# Appendix: Extra programming voltage of a Fowler–Nordheim flash cell on cooling

## A.1 Conventions and premises

A floating-gate cell is programmed by electrons that tunnel from an emitter, the channel, through an oxide of thickness $d$ onto the floating gate. The quantity derived here is the increment $\Delta V$ of the control-gate voltage that gives a cell cooled towards 0 K the tunnelling current it had at temperature $T$, at the same stored charge.

SI units are used. The elementary charge $q$ is positive, $k_B$ is Boltzmann's constant, and $F$ and $J$ are the magnitudes of the oxide field and of the current density. The barrier height $\phi$ is an energy. The coordinate $z$ runs along the normal from the emitter ($z<0$) into the oxide. The model is defined by six premises.

1. **Emitter.** The emitter is a gas of independent electrons in equilibrium, with an isotropic parabolic band of mass $m$ and twofold spin degeneracy. Energies are measured from its chemical potential. The band is taken to be deep, so that its bottom is sent to $-\infty$ in the energy integrals.
2. **Barrier.** The conduction-band edge of the oxide lies at $\phi-qFz$, with no oxide charge and no image potential, and the mass in the oxide is also $m$. The field satisfies $qFd>\phi$, so that an electron at the chemical potential enters the oxide conduction band before it reaches the floating gate. This triangular shape is used at all energies.
3. **Transport.** Tunnelling is elastic and conserves the wave vector parallel to the interface. The transmission probability is the Wentzel–Kramers–Brillouin (WKB) exponential with unit prefactor below the top of the barrier, and unity above it. The final states are empty, and all transmitted charge is stored on the floating gate.
4. **Linearisation.** In the current integral, the logarithm of the transmission probability is replaced at all energies by its first-order expansion about the chemical potential.
5. **Electrostatics.** The floating gate is an equipotential coupled to the other electrodes by constant capacitances. All electrodes other than the control gate are held at fixed potentials.
6. **Fixed parameters.** The barrier $\phi$, measured from the chemical potential, the mass, the thickness, the capacitances and the built-in potentials are independent of temperature and field.

Premise 6 is relaxed at the end of Section A.7 and premise 4 in Section A.9.

## A.2 Supply of electrons

Let $\varepsilon$ be the energy of the motion along $z$, measured from the chemical potential, and let $E_\parallel=\hbar^2k_\parallel^2/2m$ be the energy of the parallel motion. Because the parallel wave vector is conserved and the mass is the same on both sides of the interface, $E_\parallel$ is conserved, and the transmission probability $D$ is a function of $\varepsilon$. Summing the flux of all states that move towards the oxide gives

$$
J=2q\int_{k_z>0}\frac{\mathrm d^3k}{(2\pi)^3}\,v_z\,D(\varepsilon)\,f(\varepsilon+E_\parallel),
\qquad
f(E)=\frac{1}{1+e^{E/k_BT}},
\tag{A1}
$$

where the factor 2 counts spin and $f$ is the Fermi–Dirac function.

The group velocity obeys $v_z\,\mathrm dk_z=\mathrm d\varepsilon/\hbar$. Integration over the direction of the parallel wave vector turns $\mathrm d^2k_\parallel$ into $(2\pi m/\hbar^2)\,\mathrm dE_\parallel$. The constants combine to $2q\,(2\pi)^{-3}\,2\pi m/\hbar^3=qm/(2\pi^2\hbar^3)$, so that

$$
J=\frac{qm}{2\pi^2\hbar^3}\int_{-\infty}^{\infty}D(\varepsilon)\,N(\varepsilon)\,\mathrm d\varepsilon ,
\tag{A2}
$$

with the supply function

$$
N(\varepsilon)=\int_0^\infty f(\varepsilon+E_\parallel)\,\mathrm dE_\parallel
=k_BT\,\ln\!\left(1+e^{-\varepsilon/k_BT}\right).
\tag{A3}
$$

Differentiation gives $\mathrm dN/\mathrm d\varepsilon=-f(\varepsilon)$. As $T\to0$, $N$ tends to $-\varepsilon$ for $\varepsilon<0$ and to zero for $\varepsilon>0$. By premise 6, the whole temperature dependence of $J$ at a given field is contained in $N$.

## A.3 Transmission through the triangular barrier

An electron with $\varepsilon<\phi$ is in a classically forbidden region from $z=0$ to the turning point $z_t=(\phi-\varepsilon)/qF$. The WKB exponent is

$$
-\ln D=\frac{2}{\hbar}\int_0^{z_t}\sqrt{2m(\phi-\varepsilon-qFz)}\;\mathrm dz
=\frac{4\sqrt{2m}\,(\phi-\varepsilon)^{3/2}}{3\hbar qF}.
\tag{A4}
$$

Define the characteristic field $B$ and the dimensionless exponent $b$ by

$$
B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar q},\qquad b=\frac BF .
\tag{A5}
$$

Then $\ln D=-b\,(1-\varepsilon/\phi)^{3/2}$. The expansion $(1-\varepsilon/\phi)^{3/2}=1-3\varepsilon/2\phi+\dots$ and premise 4 give

$$
D(\varepsilon)=e^{-b}\,e^{c\varepsilon},
\qquad
c=\frac{3B}{2\phi F}=\frac{2\sqrt{2m\phi}}{\hbar qF}.
\tag{A6}
$$

Thus $1/c$ is the rise in energy that increases the transmission by a factor $e$, and $c$ is inversely proportional to the field.

## A.4 The current and its temperature factor

Inserting (A6) in (A2) leaves the integral

$$
K=\int_{-\infty}^{\infty}e^{c\varepsilon}N(\varepsilon)\,\mathrm d\varepsilon .
$$

For $\varepsilon\to-\infty$ the integrand behaves as $|\varepsilon|e^{c\varepsilon}$ and decays because $c>0$. For $\varepsilon\to+\infty$ it behaves as $k_BT\exp[(c-1/k_BT)\varepsilon]$. The integral therefore converges when $p=ck_BT<1$, and under this condition the boundary terms of an integration by parts vanish. With $\mathrm dN/\mathrm d\varepsilon=-f$ and the substitution $w=e^{\varepsilon/k_BT}$,

$$
K=\frac1c\int_{-\infty}^{\infty}\frac{e^{c\varepsilon}\,\mathrm d\varepsilon}{1+e^{\varepsilon/k_BT}}
=\frac{k_BT}{c}\int_0^\infty\frac{w^{p-1}}{1+w}\,\mathrm dw .
\tag{A7}
$$

The last integral is Euler's beta integral $\Gamma(p)\Gamma(1-p)$. For $0<p<1$ the reflection formula gives it the value $\pi/\sin\pi p$. Hence

$$
K=\frac{1}{c^2}\,\frac{x}{\sin x},\qquad x=\pi ck_BT<\pi .
\tag{A8}
$$

At zero temperature the integral of $-\varepsilon e^{c\varepsilon}$ over $\varepsilon<0$ is $1/c^2$, which agrees with the limit $x\to0$ of (A8). Since $1/c^2=\hbar^2q^2F^2/(8m\phi)$, the current density is

$$
J(F,T)=J_0(F)\,\frac{x}{\sin x},
\qquad
J_0(F)=AF^2e^{-B/F},
\qquad
A=\frac{q^3}{16\pi^2\hbar\phi}.
\tag{A9}
$$

This is the Fowler–Nordheim law multiplied by a temperature factor. Denote the logarithm of that factor by $L$. Euler's product $\sin x/x=\prod_{j\ge1}(1-x^2/j^2\pi^2)$, with each logarithm expanded in powers of $x^2$, gives for $x<\pi$

$$
L(x)=\ln\frac{x}{\sin x}
=\sum_{n=1}^\infty\frac{\zeta(2n)}{n}\left(\frac x\pi\right)^{2n}
=\frac{x^2}{6}+\frac{x^4}{180}+\dots ,
\tag{A10}
$$

where $\zeta$ is the Riemann zeta function. Every term is positive, so $L$ is positive and increases with temperature. Cooling to 0 K at fixed field therefore lowers the current, by the factor $\sin x/x$.

## A.5 The field that restores the current

From here on, $F$ is the field in the warm cell, and $b$, $x$ and $L$ are evaluated at this field and at the warm temperature $T$. The field $F_0=F+\Delta F$ required in the cold cell is defined by

$$
J_0(F_0)=J(F,T)=J_0(F)\,e^{L}.
\tag{A11}
$$

The logarithmic slope of the cold current is

$$
\frac{\mathrm d\ln J_0}{\mathrm dF}=\frac2F+\frac{B}{F^2}=\frac{B+2F}{F^2}>0 .
\tag{A12}
$$

The function $J_0$ thus rises monotonically from zero to infinity. Equation (A11) has one solution, and $L>0$ implies $\Delta F>0$.

On taking the logarithm of (A11), the prefactor $A$ cancels. With the relative increment $y=\Delta F/F$, and with $B/F-B/F_0=by/(1+y)$, the condition becomes

$$
2\ln(1+y)+\frac{b\,y}{1+y}=L .
\tag{A13}
$$

The left side expands as $(b+2)y-(b+1)y^2+\dots$. Keeping the linear term gives the first-order solution, marked by the subscript 1:

$$
y_1=\frac{L}{b+2},
\qquad
\Delta F_1=Fy_1=\frac{F^2}{B+2F}\,\ln\frac{x}{\sin x}.
\tag{A14}
$$

No derivative of $x$ with respect to the field enters, because the field is changed in the cold cell, where the temperature factor equals one at every field. Substituting $y_1$ in the quadratic term gives the next order,

$$
y=y_1+\frac{b+1}{b+2}\,y_1^2+O(y_1^3).
\tag{A15}
$$

The error of (A14) can also be bounded without a series. For $y>0$ the inequalities $y/(1+y)<\ln(1+y)<y$ hold. The left side of (A13) therefore lies between $(b+2)\,y/(1+y)$ and $(b+2)\,y$. Division by $b+2$ gives $y/(1+y)<y_1<y$, and for $y_1<1$ this rearranges to

$$
y_1<y<\frac{y_1}{1-y_1}.
\tag{A16}
$$

The first-order increment is thus too small, by a fraction of the full increment that is less than $y_1$. The expansion parameter is $L/(b+2)$, so a large $b$ makes the first order accurate even when $L$ is of order one.

Equation (A11) also has a closed solution. With $u=B/2F$ the cold current reads $J_0=\tfrac14AB^2\,(ue^u)^{-2}$. Writing $u_0=B/2F_0$ turns (A11) into $u_0e^{u_0}=ue^{u-L/2}$. The right side is positive, so the principal branch $W$ of the Lambert function, defined by $We^W=\xi$ for argument $\xi$, gives

$$
F_0=\frac{B}{2\,W\!\left(\tfrac b2\,e^{(b-L)/2}\right)} .
\tag{A17}
$$

## A.6 From oxide field to control-gate voltage

Let $C_G$ be the capacitance between the floating gate and the control gate, and let $C_j$ be the capacitances to the other electrodes, at potentials $V_j$. The total capacitance is $C_T=C_G+\sum_jC_j$, and the gate coupling is $\alpha=C_G/C_T$. A floating gate at potential $V_F$ carries the charge

$$
Q=C_G(V_F-V_G)+\sum_jC_j(V_F-V_j),
$$

where $V_G$ is the control-gate voltage. Solving for $V_F$ gives $V_F=\alpha V_G+Q/C_T+\sum_jC_jV_j/C_T$. The oxide voltage $Fd$ differs from $V_F$ by the emitter potential and a built-in potential. Collecting all the fixed terms in one constant $V_0$,

$$
Fd=\alpha\,(V_G-U)-V_0,\qquad U=-\frac{Q}{C_G}.
\tag{A18}
$$

Here $U$ is the threshold shift due to the stored charge, that is, the rise in $V_G$ that returns the floating gate to the potential it would have when uncharged. It is positive for stored electrons.

At equal stored charge the warm and cold cells have the same $U$, and by premise 6 they have the same $V_0$, $\alpha$ and $d$. Subtracting (A18) for the two cells gives

$$
\Delta V=\frac d\alpha\,(F_0-F).
\tag{A19}
$$

With (A14), the extra programming voltage to first order is

$$
\boxed{\;\Delta V_1=\frac d\alpha\,\frac{F^2}{B+2F}\,\ln\frac{x}{\sin x},
\qquad
x=\frac{2\pi k_BT\sqrt{2m\phi}}{\hbar qF}<\pi\;}
\tag{A20}
$$

It holds under premises 1–6. For $y_1<1$, (A16) places the full increment between $\Delta V_1$ and $\Delta V_1/(1-y_1)$.

Keeping the first term of (A10) and using $x=3\pi Bk_BT/(2\phi F)$ gives the low-temperature form

$$
\Delta V_1\simeq\frac{3\pi^2}{8}\,\frac d\alpha\left(\frac{k_BT}{\phi}\right)^2\frac{B^2}{B+2F}.
\tag{A21}
$$

The omitted terms are positive, so (A21) is a lower bound on $\Delta V_1$. In this limit the increment is quadratic in the starting temperature. The factor $F^2$ in (A20) has cancelled against $x^2\propto F^{-2}$, which leaves the field dependence in the denominator $B+2F$.

## A.7 Finite end temperature and shifted barrier

Suppose that cooling stops at a temperature $T_c$ between zero and $T$, and put $x_c=xT_c/T$. The temperature factor of the cold cell now depends on the field. From $\mathrm dL/\mathrm dx=1/x-\cot x$ and $\partial x/\partial F=-x/F$, the slope of the current at any temperature is

$$
\frac{\partial\ln J}{\partial F}=\frac{B+(1+x\cot x)\,F}{F^2},
\tag{A22}
$$

which reduces to (A12) as $x\to0$. At fixed field, cooling lowers $\ln J$ by $L(x)-L(x_c)$. Dividing this loss by the slope at $T_c$, taken to be positive, and multiplying by $d/\alpha$ gives

$$
\Delta V_1(T_c)=\frac d\alpha\,\frac{F^2\,[L(x)-L(x_c)]}{B+(1+x_c\cot x_c)\,F}.
\tag{A23}
$$

A term-by-term comparison in (A10) shows that $L(x_c)\le(T_c/T)^2L(x)$. Also, $1+x_c\cot x_c=2-x_c^2/3+\dots$. Equation (A23) therefore approaches (A20) with corrections of order $T_c^2$, and "near 0 K" means $(T_c/T)^2\ll1$.

Now return to $T_c=0$ and relax premise 6 by letting the barrier and the offset voltage of the cold cell exceed those of the warm cell by $\delta\phi$ and $\delta V_0$. Because $A\propto1/\phi$ and $B\propto\phi^{3/2}$, the change of barrier lowers $\ln J_0$ by $(1+3b/2)\,\delta\phi/\phi$ to first order. This loss adds to $L$, while $\delta V_0$ enters through (A18):

$$
\Delta V_1=\frac d\alpha\,\frac{F^2}{B+2F}\left[L+\left(1+\frac{3b}{2}\right)\frac{\delta\phi}{\phi}\right]+\frac{\delta V_0}{\alpha}.
\tag{A24}
$$

The two terms in the bracket are equal when $\delta\phi$ has the value

$$
\delta\phi^*=\frac{\phi L}{1+3b/2}.
\tag{A25}
$$

The condition of a fixed barrier in (A20) thus amounts to $|\delta\phi|\ll\delta\phi^*$.

## A.8 Programming with a ramp or a pulse

Under premises 1–6, a current through a tunnelling area $S$ raises the threshold shift at the rate $\mathrm dU/\mathrm dt=SJ/C_G$. Differentiating (A18) with respect to time gives

$$
\frac{\mathrm dF}{\mathrm dt}=\frac\alpha d\left[\frac{\mathrm dV_G}{\mathrm dt}-\frac{S}{C_G}\,J(F,T)\right].
\tag{A26}
$$

**Linear ramp.** For a constant ramp rate $r$, the field is stationary when $J=rC_G/S$. Linearising (A26) shows that this state is stable when the slope (A22) is positive. The stationary current does not depend on temperature, so the stationary fields of the warm and cold cells satisfy (A11). By (A18), the cold cell then reaches a given threshold shift at a gate voltage higher by $\Delta V$. Equivalently, at a given gate voltage its threshold shift is smaller by $\Delta V$.

**Rectangular pulse.** At constant $V_G$, the field in the warm cell falls from an initial value $F_i$ to a final value $F_f$, and $x<\pi$ is required over this interval. By (A26) the duration is $C_Gd/(\alpha S)$ times the integral of $1/J$ over the field. A cold cell driven by a pulse higher by $\Delta V_p$ passes through the same stored charges at fields higher by $\alpha\Delta V_p/d$. Equal durations, with (A11) applied at each field $F'$, require

$$
\int_{F_f}^{F_i}\frac{\mathrm dF'}{J_0(F'+\alpha\Delta V_p/d)}
=\int_{F_f}^{F_i}\frac{\mathrm dF'}{J_0\big(F'+\Delta F(F')\big)} .
\tag{A27}
$$

Since $J_0$ is increasing, the left side would be smaller than the right if $\alpha\Delta V_p/d$ exceeded $\Delta F(F')$ throughout the interval, and larger if it fell short throughout. Hence $\Delta V_p$ lies between the least and the greatest value of (A19) over the fields swept by the pulse.

## A.9 The increment without linearisation

The effect of premise 4 is found by keeping (A4) in the current integral. With $s=\varepsilon/\phi$ and $\theta=k_BT/\phi$, equation (A2) becomes $J=qm\phi^2H/(2\pi^2\hbar^3)$, where

$$
H(b,\theta)=\int_{-\infty}^{\infty}D\;\theta\ln\!\left(1+e^{-s/\theta}\right)\mathrm ds ,
\tag{A28}
$$

with $D=\exp[-b(1-s)^{3/2}]$ for $s<1$ and $D=1$ for $s\ge1$. Because $D\le1$, this integral converges at large $s$ for every temperature. The divergence of (A9) at $x=\pi$ is therefore a consequence of premise 4.

At zero temperature the supply factor is $-s$ for $s<0$ and zero otherwise. The substitution $v=b(1-s)^{3/2}$ gives $-s=(v/b)^{2/3}-1$ and $|\mathrm ds|=\tfrac23b^{-2/3}v^{-1/3}\,\mathrm dv$, so that

$$
H(b,0)=\frac23\left[b^{-4/3}\,\Gamma\!\left(\tfrac43,b\right)-b^{-2/3}\,\Gamma\!\left(\tfrac23,b\right)\right],
\tag{A29}
$$

where $\Gamma(a,b)$ is the upper incomplete gamma function. The equal-current condition is now

$$
H\!\left(\frac{b}{1+y},\,0\right)=H(b,\theta).
\tag{A30}
$$

Its left side increases monotonically with $y$, so the root is unique, and the voltage increment is $yFd/\alpha$.

## A.10 Numerical illustration

Take an oxide of thickness 10 nm, a warm field of 9 MV/cm, a gate coupling of 0.6 and a starting temperature of 300 K. The barrier height is assumed to be 3.0 eV and the mass is assumed to be 0.5 times the free-electron mass. These two are parameters of a model gate oxide, and the results below are those of the model.

The potential energy drops by 9 eV across the oxide, which exceeds the barrier height as premise 2 requires. Equations (A5), (A6) and (A8)–(A10) give the following values.

| Quantity | Value |
|---|---|
| Characteristic field $B$ | 251 MV/cm |
| Exponent $b$ | 27.9 |
| Energy scale $1/c$ | 71.7 meV |
| Thermal energy $k_BT$ | 25.9 meV |
| Argument $x$ | 1.13 |
| Temperature factor $x/\sin x$ | 1.25 |
| Its logarithm $L$ | 0.224 |
| Warm current density $J(F,T)$ | 4.03 × 10⁻⁵ A/cm² |
| Cold current density $J_0(F)$ | 3.22 × 10⁻⁵ A/cm² |

The condition $x<\pi$ is met, and the slope (A22) is positive. At unchanged gate voltage and stored charge, cooling to 0 K lowers the current by 20.0 %. The inverse slope $F^2/(B+2F)$ is 0.301 MV/cm, so (A14) calls for a field increment of 0.0674 MV/cm, or 0.748 % of the warm field. Multiplication by $d/\alpha$ gives the first-order increment $\Delta V_1$ = 112 mV.

The bound (A16) places the full increment of the linearised model between 112.3 mV and 113.1 mV, and the closed solution (A17) gives 113.1 mV. Solving (A30) numerically, without premise 4, gives 116.4 mV, which is 3.7 % above the first-order value. The low-temperature form (A21) gives 107.3 mV.

By (A23), stopping at 77 K requires 105.3 mV, and stopping at 4 K requires 112.3 mV. By (A25), a rise of the barrier by 15.7 meV on cooling would double the first-order increment. At fixed barrier, the model cell cooled from 300 K to near 0 K needs a control-gate voltage higher by 0.11 V to keep its programming current.

The extra programming voltage $\Delta V$ for cooling to 0 K is plotted against the starting temperature $T$, with $F$ = 9 MV/cm, $d$ = 10 nm, $\alpha$ = 0.6 and the same barrier and mass. The low-temperature form (A21) grows as $T^2$ and falls increasingly short as the starting temperature rises. The first-order result (A20) stays within a few per cent of both the closed solution (A17) and the solution of (A30) without linearisation over the range shown.

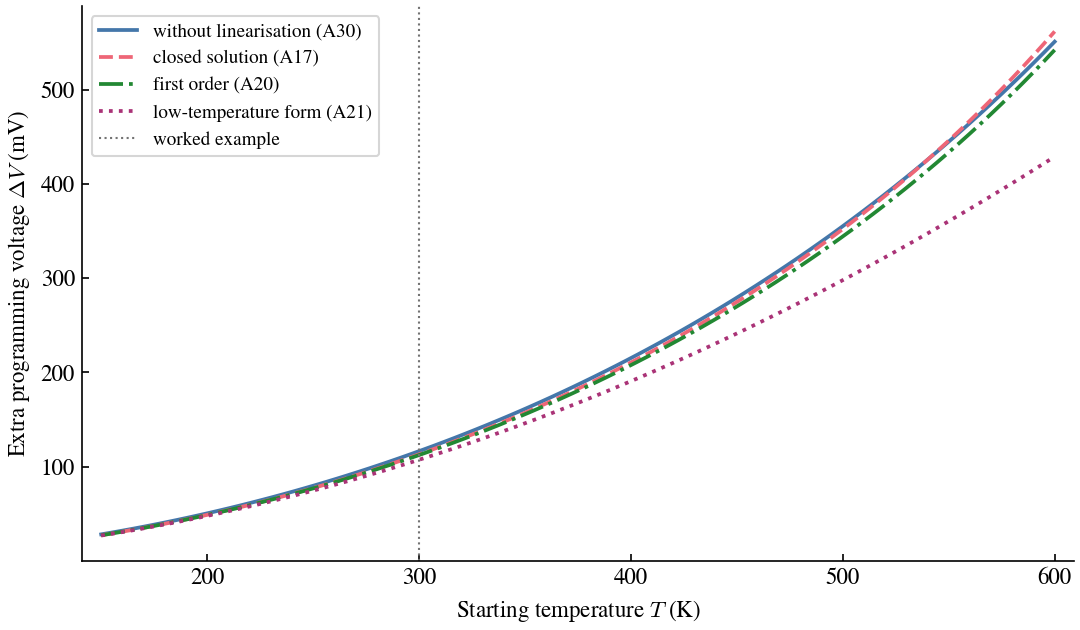

